# Strain crossover between island nucleation and dislocation half-loops

**Statement.** Let $e>0$ be the magnitude of the misfit strain in a coherent film on Si(001). Faceted islands and dislocation half-loops nucleate over the barriers

$$E_r=\frac{K}{e^4},\qquad E_d=\frac{Q}{e},$$

with $K,Q>0$ independent of $e$. If both rates are $J=\nu\exp(-E/k_BT)$ with the same $\nu$, islands nucleate faster above

$$e_x=\left(\frac{K}{Q}\right)^{1/3}$$

and half-loops nucleate faster below it. The barrier ratio is $r=E_r/E_d=(e_x/e)^3$.

**Premises.** Elasticity is linear. The surface excess $g$, relaxed fraction $\eta$, facet slope $t$ and line energy $\lambda$ do not depend on size or strain. The film is thicker than the critical half-loop radius.

## Proof

**Film.** With a stress-free surface, the in-plane stress has magnitude $Me$ and the energy density is $Me^2$, where $M=C_{11}+C_{12}-2C_{12}^2/C_{11}$.

**Island.** A square pyramid of base side $L$ and height $tL/2$ has volume $tL^3/6$. It costs $g$ per base area and releases the fraction $\eta$ of its strain energy:

$$E(L)=gL^2-\frac{\eta Me^2t}{6}L^3.$$

The maximum lies at $L^*=4g/(\eta Me^2t)$, so

$$E_r=\frac{g(L^*)^2}{3},\qquad K=\frac{16g^3}{3\eta^2M^2t^2}.$$

**Half-loop.** With Burgers vector length $b$ and resolved shear stress $sMe$,

$$E(R)=\pi R\lambda-\frac{\pi R^2}{2}\,sMeb.$$

The maximum lies at $R^*=\lambda/(sMeb)$, so

$$E_d=\frac{\pi\lambda R^*}{2},\qquad Q=\frac{\pi\lambda^2}{2sMb}.$$

Dividing the barriers gives $r=K/(Qe^3)$. This ratio falls with $e$ and equals 1 at $e_x$. ∎

## Question of response

A model Si0.5Ge0.5 film grows at 800 K. How does each single change below affect $r$ and the faster process?

1. The Ge fraction $x$ falls to 0.3.
2. The surface excess $g$ rises to 0.026 J/m².
3. The line energy $\lambda$ rises to 7 eV/nm.
4. The temperature rises to 1000 K.

The model assumes $e=f_1x$ with $f_1=$ 0.04, $g=$ 0.02 J/m², $\eta=$ 0.4, $t=$ 0.2, $\lambda=$ 6 eV/nm, $s=$ 0.4 and $b=$ 0.4 nm. It assigns the film the compiled Si constants $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018). All parameters except the changed one stay fixed.

### Reasoning

1. Lower misfit raises both barriers, the island barrier more steeply. Thus $r\propto x^{-3}$ rises, while $e_x$ stays fixed.
2. A costlier surface enlarges the critical island. Thus $r\propto g^3$ and $e_x\propto g$ rise.
3. A costlier line enlarges the critical loop. Thus $r\propto\lambda^{-2}$ and $e_x\propto\lambda^{-2/3}$ fall.
4. Temperature enters neither barrier. It leaves $r$ and $e_x$ fixed, but shrinks $\ln(J_r/J_d)=(E_d-E_r)/(k_BT)$ in proportion to $1/T$.

### Calculation

Initially $e=$ 0.0200, $E_r=$ 8.01 eV and $E_d=$ 15.7 eV.

| Case | $e_x$ | $r$ | $\ln(J_r/J_d)$ | Faster |
|---|---:|---:|---:|---|
| Initial | 0.0160 | 0.510 | 112 | islands |
| Lower $x$ | 0.0160 | 2.36 | −516 | half-loops |
| Higher $g$ | 0.0208 | 1.12 | −27.3 | half-loops |
| Higher $\lambda$ | 0.0144 | 0.374 | 194 | islands |
| Higher $T$ | 0.0160 | 0.510 | 89.4 | islands |

The first two changes reverse the preference. The third strengthens the preference for islands; the fourth weakens it without reversing it. In the initial model, the crossover composition is $x=e_x/f_1=$ 0.399.

The misfit strain $e$ is varied in the plot of the two barriers, with $g=$ 0.02 J/m², $\lambda=$ 6 eV/nm and the other parameters held at their initial values. The island barrier falls more steeply and crosses the half-loop barrier at $e_x=$ 0.0160. Half-loops have the lower barrier to the left of the crossing, islands to the right.

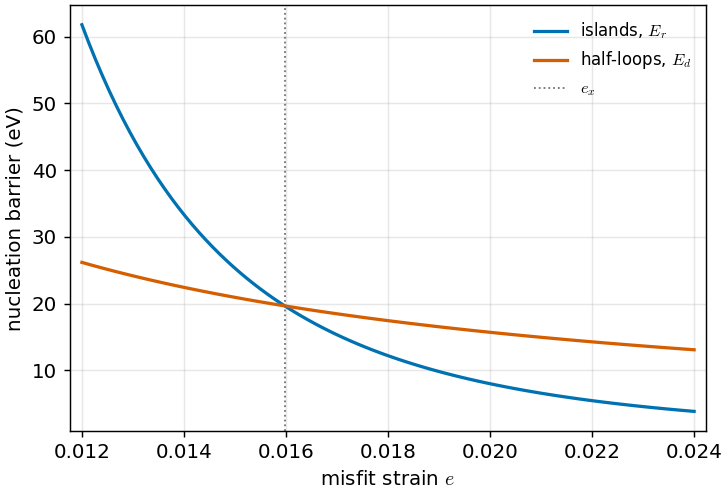

